# The critical cone: a ceiling on phonon transmission into a faster solid

## Three waves at a welded plane

**Student:** Suppose I match the acoustic impedances of two solids, so that a wave at normal incidence crosses without reflection. Why should the ratio of their sound speeds still limit the heat that gets through?

**Lecturer:** Because thermal phonons arrive from all directions. The claim is that, with one polarisation and sound speeds $c_1<c_2$, at most the fraction $(c_1/c_2)^2$ of an isotropic flux from side 1 enters side 2. A model with three plane waves shows it.

Take two lossless, isotropic half-spaces, side 1 at $z<0$ and side 2 at $z>0$, with densities $\rho_i$ and shear moduli $\mu_i$. Keep one displacement component $u$, perpendicular to the plane of incidence, which obeys

$$\rho_i\,\partial_t^2u=\mu_i\nabla^2u,\qquad c_i=\sqrt{\mu_i/\rho_i}.$$

The interface is flat and welded: $u$ and the stress $\mu\,\partial_zu$ are continuous across it. Define

$$n=\frac{c_1}{c_2}<1,\qquad m=\frac{\mu_2}{\mu_1}.$$

The impedances $Z_i=\rho_ic_i$ then have the ratio $Z_2/Z_1=mn$.

**Student:** Why are three waves enough?

**Lecturer:** The boundary conditions hold at all times and all along the plane, so the waves share one frequency $\omega$ and one parallel wave number $q$. Leaving out the common factor $e^{i(qx-\omega t)}$, we have an incident, a reflected and a transmitted wave:

$$u=\begin{cases}e^{ik_1z}+r\,e^{-ik_1z}, & z<0,\\ t\,e^{ik_2z}, & z>0,\end{cases}\qquad k_i^2=\frac{\omega^2}{c_i^2}-q^2 .$$

The two conditions read $1+r=t$ and $\mu_1k_1(1-r)=\mu_2k_2t$, so

$$r=\frac{\mu_1k_1-\mu_2k_2}{\mu_1k_1+\mu_2k_2},\qquad t=\frac{2\mu_1k_1}{\mu_1k_1+\mu_2k_2}.$$

The time-averaged energy flux along $z$ is $\tfrac12\omega\mu\,\mathrm{Im}(u^*\partial_zu)$. For real $k_2$ the transmitted share of the incident flux is therefore

$$\tau=\frac{\mu_2k_2}{\mu_1k_1}\,t^2=\frac{4\mu_1k_1\mu_2k_2}{(\mu_1k_1+\mu_2k_2)^2}=1-r^2\le1. \tag{1}$$

Measure the angle of incidence $\theta$ from the normal, so that $q=(\omega/c_1)\sin\theta$. Then $k_2$ is real for $\sin\theta\le n$. These directions form the critical cone, of half-angle $\theta_c=\arcsin n$.

**Student:** But $t$ does not vanish outside the cone. Side 2 still moves, so it should still receive energy.

**Lecturer:** Outside the cone $k_2=i\kappa$ with $\kappa>0$, and the field on side 2 decays as $e^{-\kappa z}$. The product $u^*\partial_zu=-\kappa|u|^2$ is real, so the flux along $z$ is zero. The numerator and denominator of $r$ become complex conjugates, which gives $|r|=1$. Hence $\tau=0$ for $\theta>\theta_c$.

## The weight of the cone

**Student:** The cone covers the fraction $1-\cos\theta_c$ of the hemisphere. That is not $n^2$.

**Lecturer:** That fraction counts the phonons travelling towards the interface. Their rate of arrival carries a further factor, the normal velocity $c_1\cos\theta$. For an isotropic population the normalised flux weight is

$$2\sin\theta\cos\theta\,d\theta=ds,\qquad s=\sin^2\theta .$$

The flux is spread uniformly over $0\le s\le1$, and the cone is the interval $s\le n^2$. Define the hemispherical flux transmission $\Gamma$ as the average of $\tau$ with this weight. Equation (1) gives

$$\Gamma=\int_0^{n^2}\tau\,ds=n^2-\int_0^{n^2}r^2\,ds\;\le\;\left(\frac{c_1}{c_2}\right)^2. \tag{2}$$

The cone sets the ceiling, and partial reflection inside the cone subtracts from it.

**Student:** An upper bound could lie far above the answer. Can you do the integral?

**Lecturer:** Yes. Use the variable $v=k_2/k_1$, which falls from $n$ at normal incidence to zero at the edge of the cone. Since $v^2=(n^2-s)/(1-s)$,

$$s=1-\frac{1-n^2}{1-v^2},\qquad |ds|=\frac{2(1-n^2)\,v\,dv}{(1-v^2)^2},\qquad \tau=\frac{4mv}{(1+mv)^2}.$$

It follows that

$$\Gamma=8m(1-n^2)\,J,\qquad J=\int_0^n\left[\frac{v}{(1+mv)(1-v^2)}\right]^2dv. \tag{3}$$

For $m\ne1$ the bracket splits into partial fractions,

$$\frac{\alpha}{1-v}+\frac{\beta}{1+v}+\frac{\gamma}{1+mv},$$

with

$$\alpha=\frac1{2(m+1)},\qquad \beta=\frac1{2(m-1)},\qquad \gamma=-\frac{m}{m^2-1}.$$

On integration the three squares give rational terms and the three cross products give logarithms:

$$\begin{aligned}J={}&\frac{\alpha^2n}{1-n}+\frac{\beta^2n}{1+n}+\frac{\gamma^2n}{1+mn}+\alpha\beta\ln\frac{1+n}{1-n}\\&+4\alpha^2\gamma\ln\frac{1+mn}{1-n}+4\beta^2\gamma\ln\frac{1+mn}{1+n}.\end{aligned} \tag{4}$$

The frequency has dropped out, so $\Gamma$ depends on $m$ and $n$ alone.

## Numbers for a gold contact on sapphire

**Student:** Gold and sapphire are crystals. What do you put in for a single isotropic modulus?

**Lecturer:** As a premise of the model, each side gets the elastic constant $C_{44}$ of its crystal in every direction. The compiled values are 42 GPa for gold (Blaschke) and 146.8 GPa for sapphire (Oses 2018).

For the density of sapphire take 6 formula units of Al₂O₃ in a hexagonal cell of volume $\tfrac{\sqrt3}{2}a_h^2c_h$. The compiled lattice constants are $a_h=$ 4.7589 Å and $c_h=$ 12.991 Å (Lallet 2009). With atomic masses of 26.98 amu and 16.00 amu, this gives $\rho_2=$ 3990 kg/m³. For the gold side we use an assumed, round density $\rho_1=$ 19000 kg/m³. The results below are thus those of the model.

| Quantity | Value |
|---|---|
| Speed $c_1$ | 1490 m/s |
| Speed $c_2$ | 6070 m/s |
| Speed ratio $n$ | 0.245 |
| Modulus ratio $m$ | 3.50 |
| Impedance ratio $Z_2/Z_1$ | 0.856 |
| Critical angle $\theta_c$ | 14.2° |
| Transmission at normal incidence | 0.994 |
| Ceiling $n^2$ | 0.0600 |
| $\Gamma$ from (3) and (4) | 0.0529 |

**Student:** So the impedances are close enough to pass 99.4 percent at normal incidence, and yet the hemisphere passes 5.29 percent. Where does the rest go?

**Lecturer:** Of the incident flux, 94.0 percent lies outside the cone and is totally reflected. Another 0.71 percent is reflected inside the cone. The transmission reaches 88.2 percent of its ceiling.

**Student:** Then I would tune the impedance and close the remaining gap.

**Lecturer:** Scale $\rho_2$ and $\mu_2$ by a common factor, which changes $Z_2$ and leaves the speeds fixed. Equations (3) and (4) give:

| $Z_2/Z_1$ | $\tau$ at normal incidence | $\Gamma$ | $\Gamma/n^2$ |
|---|---|---|---|
| 1/2 | 0.889 | 0.0434 | 0.722 |
| 1 | 1 | 0.0548 | 0.913 |
| 2 | 0.889 | 0.0564 | 0.939 |
| 4 | 0.640 | 0.0472 | 0.787 |

The ratio 2 transmits more over the hemisphere than the ratio 1. Reflection vanishes where $mv=1$, and raising the impedance ratio above 1 moves that match from the normal to an oblique angle. Because the match occurs at one angle at most, the integral of $r^2$ in (2) is positive for every $m$. The welded plane stays strictly below the ceiling.

How close to the ceiling can tuning the impedance bring us? The plot shows $\Gamma$ against $Z_2/Z_1$ at fixed $n=$ 0.245, with our gold–sapphire model marked, beside the value $n^2\tau(\theta=0)$ that we would get if the whole cone transmitted as the normal direction does. That estimate touches the ceiling at $Z_2=Z_1$, whereas $\Gamma$ has a broad maximum between the ratios 1 and 2, at about 95 percent of the ceiling.

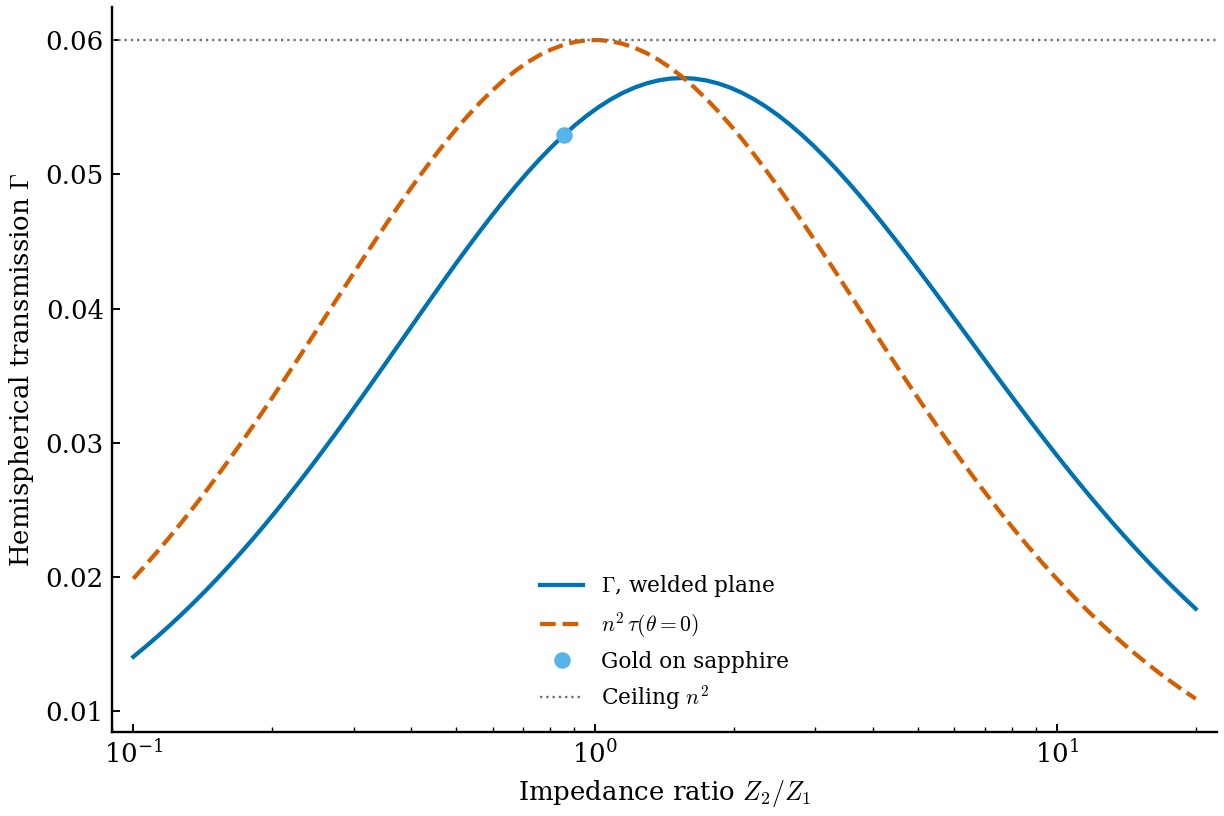

## The general statement

**Student:** Your proof relies on conservation of $q$. A rough or disordered bonding layer could deflect a phonon from outside the cone into side 2. Doesn't that break the bound?

**Lecturer:** It removes the cone argument, but the bound follows again from counting. Keep the two bulk media, and let the interface be any linear, lossless, time-independent scatterer, so that frequency is conserved. Impose periodic boundary conditions on a square of side $L$ in the plane.

The allowed parallel wave vectors form a square grid of spacing $2\pi/L$. Each grid point inside the disc $|\mathbf q|<\omega/c_i$ is a propagating channel on side $i$. For large $L$ their number is the area of the disc divided by the area per point:

$$N_i=\frac{\pi\omega^2/c_i^2}{(2\pi/L)^2}=\frac{L^2\omega^2}{4\pi c_i^2}. \tag{5}$$

The weight $ds$ is proportional to $d(q^2)$, so an isotropic flux is uniform over the disc. It brings equal power to every channel of side 1, and we take the phases of different channels to be uncorrelated.

Normalise the amplitudes so that their squared moduli are powers. Energy conservation then makes the scattering matrix $S$ unitary. Let $\mathbf t$ be its $N_2\times N_1$ block for transmission from side 1 to side 2. Each of the $N_2$ rows of $\mathbf t$ is part of a row of $S$, which has unit norm. Therefore

$$\Gamma=\frac1{N_1}\sum_{j=1}^{N_2}\sum_{l=1}^{N_1}|\mathbf t_{jl}|^2\le\frac{N_2}{N_1}\;\longrightarrow\;\left(\frac{c_1}{c_2}\right)^2\qquad(L\to\infty). \tag{6}$$

The ratio of the two disc areas is the flux weight of the critical cone. In our gold–sapphire model, no such scatterer can improve on the welded plane by more than the factor $n^2/\Gamma=$ 1.13.

**Student:** Do you need the limit of large $L$?

**Lecturer:** Yes. For $L<2\pi c_1/\omega$ each side has the single channel $\mathbf q=0$, and the welded plane transmits 0.994, above $n^2$ though within $N_2/N_1=1$. For $\omega L/2\pi c_1=$ 80.5, counting the grid points gives $N_2/N_1=$ 0.0602, to be compared with $n^2=$ 0.0600.

## Two channels feeding one

**Student:** I still don't see what stops the extra channels. If I couple all of them to side 2, why can't they all transmit?

**Lecturer:** Try the smallest case, $N_1=2$ and $N_2=1$. Represent the channels by three semi-infinite strings tied at a massless knot. Strings 1 and 2 belong to side 1 and have impedance $Z_A$; string 3 belongs to side 2 and has impedance $Z_B$. Write $\zeta_j$ for the impedance of string $j$, and $a_j$ and $b_j$ for its incoming and outgoing displacement amplitudes at the knot.

The strings share one displacement, $a_j+b_j=U$, and the forces balance, $\sum_j\zeta_j(a_j-b_j)=0$. Thus $U=2\sum_j\zeta_ja_j/\sum_j\zeta_j$ and $b_j=U-a_j$. Multiplying each amplitude by $\sqrt{\zeta_j}$ normalises it to power and gives

$$S_{jl}=\frac{2\sqrt{\zeta_j\zeta_l}}{2Z_A+Z_B}-\delta_{jl}.$$

The mean transmission of the two incident channels is

$$\Gamma=\frac{S_{31}^2+S_{32}^2}{2}=\frac12\left[1-\left(\frac{2Z_A-Z_B}{2Z_A+Z_B}\right)^2\right]\le\frac12 .$$

Equality holds at $Z_B=2Z_A$, where

$$S=\begin{pmatrix}-1/2&1/2&1/\sqrt2\\1/2&-1/2&1/\sqrt2\\1/\sqrt2&1/\sqrt2&0\end{pmatrix}.$$

**Student:** Both channels reach string 3, and I cannot find a totally reflected wave.

**Lecturer:** Apply $S$ to the combination $(1,-1,0)/\sqrt2$. It leaves the knot at rest and returns with its sign reversed. The combination $(1,1,0)/\sqrt2$ passes entirely into string 3. Uncorrelated inputs of equal power put half their power into each combination, so the antisymmetric one takes the role of the directions outside the cone.

Now choose $c_2=\sqrt2\,c_1$, for which (5) gives $N_1=2N_2$. Grouping all channels into such triples produces a unitary scattering matrix with $\Gamma=1/2=(c_1/c_2)^2$. The bound (6) is then attained, so unitarity allows no smaller ceiling at this speed ratio.

## The ceiling on conductance

**Student:** One objection remains. Equation (1) is symmetric in the two sides, and from side 2 every direction can transmit, with flux weight $ds/n^2$. The reverse transmission is then $\Gamma'=\Gamma/n^2$, which is 0.882 against 0.0529 forwards. Wouldn't heat flow at equal temperatures?

**Lecturer:** Side 1 has $1/n^2$ times as many channels, so $N_1\Gamma=N_2\Gamma'$ and the two flows cancel. This holds for any unitary $S$: the $N_1$ columns and the $N_1$ rows belonging to side 1 have the same total squared norm and share the same reflection block. What remains of them, the two transmission blocks, must have equal sums of squared moduli.

A channel fed by a reservoir at temperature $T$ carries the power $\hbar\omega f\,d\omega/2\pi$, with the Bose occupation $f=1/(e^{\hbar\omega/k_BT}-1)$. Take the linear dispersion to hold at all frequencies. With (5) and a frequency-independent $\Gamma$, the flux from side 1 is

$$\Phi(T)=\Gamma\int_0^\infty\frac{d\omega}{2\pi}\,\frac{\omega^2}{4\pi c_1^2}\,\hbar\omega f=\Gamma\,\frac{\pi^2k_B^4T^4}{120\,\hbar^3c_1^2}.$$

Define the conductance $G$ as the net flux divided by a small temperature difference between the two incident populations. Then $G=d\Phi/dT$, and

$$G=\Gamma\,\frac{\pi^2k_B^4T^3}{30\,\hbar^3c_1^2}\;\le\;G_{\max}=\frac{\pi^2k_B^4T^3}{30\,\hbar^3c_2^2}. \tag{7}$$

Since (6) applies at each frequency and $\partial f/\partial T>0$, the ceiling $G_{\max}$ also holds when $\Gamma$ varies with frequency. At $T=$ 10 K the one polarisation of our model gives $G=$ 2.44 × 10⁵ W/(m² K), against $G_{\max}=$ 2.77 × 10⁵ W/(m² K). Its boundary resistance $1/G$ cannot be brought below 3.61 × 10⁻⁶ m² K/W.

**Student:** And $c_1$ has cancelled from the ceiling. A slower metal offers more flux, but the share it can transmit shrinks by the same factor.

**Lecturer:** Yes. For one polarisation, isotropic media with linear dispersion, isotropic incidence and a wide, linear, lossless interface that conserves frequency, the channels of the faster solid set the limit: $\Gamma\le(c_1/c_2)^2$.